Dear colleague,

You run SiO₂ cycles that start on a clean surface, and you want to know when the fluorocarbon film clears in every cycle and when it builds up until etching stops. Two thicknesses decide this. One is the largest dose per cycle that a clean start tolerates. The other is the film thickness from which a clearing process no longer recovers. I derive both from a one-variable model.

PREMISES AND CONVENTIONS

Each cycle has two steps. Deposition adds a fluorocarbon thickness D > 0, and activation then removes film. The film is laterally uniform, and all parameters are the same in every cycle.

Let dₙ be the film thickness at the start of activation in cycle n, so that it includes the fresh deposit. Let rₙ be the residue when that activation ends. A clean start means r₀ = 0, hence d₁ = D.

The activation step can remove at most

R(d) = s + c exp(−d/L), with s ≥ 0, c > 0, L > 0. (1)

Here d is the thickness at the start of the step. The term s is removal that does not depend on thickness. The exponential term represents removal assisted by the underlying oxide, and this assistance fades over the length L. Activation cannot remove more film than is present, so

rₙ = max[0, dₙ − R(dₙ)], (2)

dₙ₊₁ = D + rₙ. (3)

"Clearing" means rₙ = 0.

STEP 1. WHICH FILMS CLEAR IN ONE ACTIVATION

Define g(d) = d − R(d) = d − s − c exp(−d/L). By (2), a film clears in one activation exactly when g(d) ≤ 0. The derivative is

g′(d) = 1 + (c/L) exp(−d/L) > 0,

so g rises strictly. It starts at g(0) = −(s + c) < 0 and grows without bound. It therefore has one positive zero, which I call D_c:

D_c = s + c exp(−D_c/L). (4)

Films with d ≤ D_c clear in one activation, and thicker films leave a residue.

To solve (4), set w = (D_c − s)/L, which is positive. Then D_c = s + Lw, and (4) becomes

Lw = c exp(−s/L) exp(−w), or w exp(w) = (c/L) exp(−s/L).

The principal Lambert function W inverts w exp(w) for w ≥ 0. Hence

D_c = s + L W[(c/L) exp(−s/L)]. (5)

STEP 2. THE STEADY STATES

A steady state has dₙ₊₁ = dₙ = d. There are two kinds.

If the residue is zero, (3) gives d = D. This is consistent when g(D) ≤ 0, that is, when D ≤ D_c. It is the clearing cycle.

If the residue is positive, (2) and (3) give d = D + d − s − c exp(−d/L), so that

c exp(−d/L) = D − s.

The left side is positive, so this needs D > s. Taking the logarithm gives

d* = L ln[c/(D − s)]. (6)

The residue belonging to it is r* = d* − D, by (3). It must be positive, so the second steady state exists when d* > D.

This condition can be rewritten in terms of the dose. For D > s, the following statements are equivalent:

d* > D
c/(D − s) > exp(D/L)
D − s < c exp(−D/L)
g(D) < 0
D < D_c.

Thus the steady state with residue exists for s < D < D_c. There it lies above D_c. Indeed, inserting c exp(−d*/L) = D − s into g gives g(d*) = d* − D > 0, and g is positive only above D_c. The order is

D < D_c < d*. (7)

STEP 3. THE STEADY STATE WITH RESIDUE IS UNSTABLE

For d > D_c, one cycle maps d to

F(d) = d + D − s − c exp(−d/L).

By (7), a small neighbourhood of d* lies entirely in this range, so F describes small deviations on both sides. Its slope at d* is

F′(d*) = 1 + (c/L) exp(−d*/L) = 1 + (D − s)/L > 1. (8)

To first order, each cycle multiplies a deviation from d* by this factor and keeps its sign. The steady state is therefore unstable.

STEP 4. WHERE EVERY OTHER FILM GOES

The linear result covers small deviations. For larger ones, use (6) to write c exp(−d/L) = (D − s) exp[−(d − d*)/L]. As long as a residue remains, the change per cycle is then

dₙ₊₁ − dₙ = (D − s){1 − exp[−(dₙ − d*)/L]}. (9)

Take s < D < D_c and consider the possible starting thicknesses.

(a) d₁ ≤ D_c. The film clears in the first activation. The next cycle starts with d₂ = D < D_c, which clears again, and so does every later cycle.

(b) D_c < d₁ < d*. By (9) the film becomes thinner by

δ = (D − s){exp[(d* − d₁)/L] − 1} > 0

in the first cycle. The loss per cycle increases as d falls, so each later cycle that leaves a residue removes at least δ net. Let m be the smallest integer not below (d₁ − D_c)/δ. After at most m cycles the thickness is at or below D_c, and case (a) takes over.

(c) d₁ = d*. The thickness repeats.

(d) d₁ > d*. By (9) the film becomes thicker by

Δ = (D − s){1 − exp[−(d₁ − d*)/L]} > 0

in the first cycle. The gain increases with d, so

dₙ ≥ d₁ + (n − 1)Δ. (10)

The thickness grows without bound, and its gain per cycle approaches D − s.

Thus d* separates films that clear from films that run away. It refers to the thickness after deposition. If you measure the residue before deposition, the dividing value is r* = d* − D.

STEP 5. YOUR CASE: A CLEAN START

Here d₁ = D, and the outcome depends on the dose.

If D ≤ D_c, then g(D) ≤ 0. The film clears in the first activation, the next cycle again starts with d = D, and the process repeats. This includes doses D ≤ s, because (4) gives D_c > s.

If D > D_c, then D > s, and the equivalences of Step 2 give d* < D. The value d* is then no steady state, since its residue would be negative, but (9) remains a valid rewriting of the map. With d₁ = D > d*, the first change is positive. The thickness stays above D_c, later gains are larger, and (10) holds with

Δ = D − s − c exp(−D/L) = g(D).

The film runs away from the first cycle. The runaway threshold for a clean start is therefore

D = D_c. (11)

For s < D < D_c, a clean start clears, but an upset can still trigger runaway. Suppose one deposition delivers an extra thickness E, so that d₁ = D + E, and all later doses are D again. By Step 4 the process returns to clearing if

E < d* − D, (12)

and it runs away if E > d* − D. The slope of this tolerance with dose is

d(d* − D)/dD = −L/(D − s) − 1 < 0.

The tolerance shrinks as the dose rises, and it vanishes at D = D_c, where (4) and (6) give d* = D.

STEP 6. WHY RUNAWAY MEANS ETCH STOP

This step needs one more premise. In a cycle that leaves a residue, let the oxide loss be at most K exp(−dₙ/L), where K is a fixed thickness. In words, the film suppresses oxide removal over the same length L.

During runaway dₙ grows without bound, so the oxide loss per cycle tends to zero. The total loss is also bounded. Inserting (10) and summing the geometric series gives

total oxide loss ≤ K exp(−d₁/L) Σ exp[−(n − 1)Δ/L]
= K exp(−d₁/L)/[1 − exp(−Δ/L)], (13)

where the sum runs over n = 1, 2, 3, and so on. However many cycles you add, the etched depth cannot pass this bound. That is the etch stop.

NUMERICAL ILLUSTRATION

Take a model SiO₂ process with assumed parameters s = 0.2 nm, c = 0.8 nm and L = 0.5 nm. Equation (5) gives the clean-start threshold

D_c = 0.496 nm.

First choose a dose D = 0.4 nm, which is below the threshold. A clean start clears in every cycle. The unstable thickness is d* = 0.693 nm, so the tolerance for a single extra deposit is d* − D = 0.293 nm. Near d*, each cycle multiplies a small deviation by 1.40.

The plot below shows d* and the clean-start thickness d₁ = D against the dose, with s = 0.2 nm, c = 0.8 nm and L = 0.5 nm held fixed. Below D_c, the vertical gap between the curves is the tolerance d* − D, which shrinks as the dose rises and closes at D_c. Above D_c, the curve for d* continues only as the formal value of (6), not as a steady state.

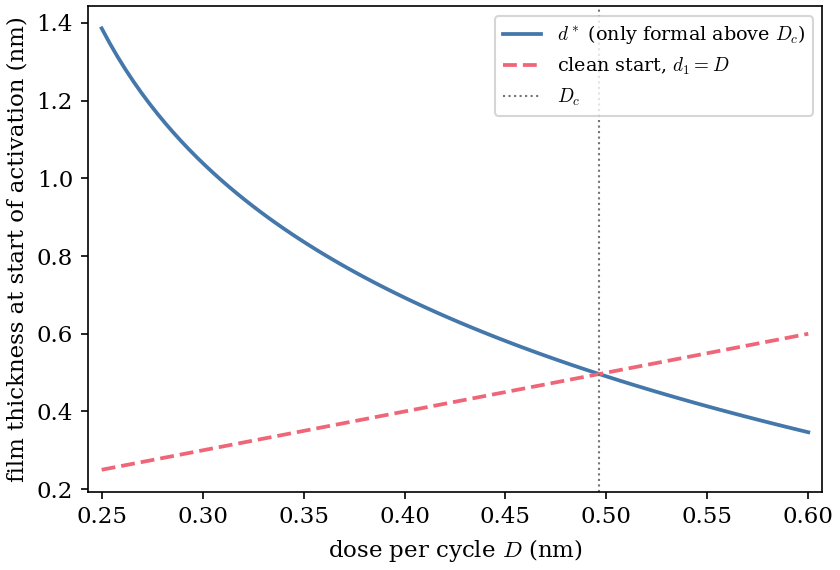

Now compare three runs:

Run A: D = 0.4 nm, with an extra E = 0.25 nm in the first deposition.
Run B: D = 0.4 nm, with an extra E = 0.35 nm in the first deposition.
Run C: D = 0.6 nm, clean start, no extra deposit.

Equations (2) and (3) give these thicknesses at the start of activation, in nm:

Cycle 1: A 0.650, B 0.750, C 0.600
Cycle 2: A 0.632, B 0.771, C 0.759
Cycle 3: A 0.606, B 0.801, C 0.984
Cycle 4: A 0.568, B 0.839, C 1.272
Cycle 5: A 0.511, B 0.890, C 1.609
Cycle 6: A 0.423, B 0.955, C 1.977

Run A starts below d* and thins. In cycle 6 it is below D_c, so that activation clears it, and every later cycle starts activation at D. Run B starts above d* and thickens.

Run C has a dose above D_c. Its formal value d* = 0.347 nm lies below D, so no steady state exists, and the film grows from the first cycle although the surface was clean. Its gain per cycle approaches D − s = 0.400 nm. With the premise of Step 6, the total oxide loss in run C is at most 1.11 K, however many cycles follow.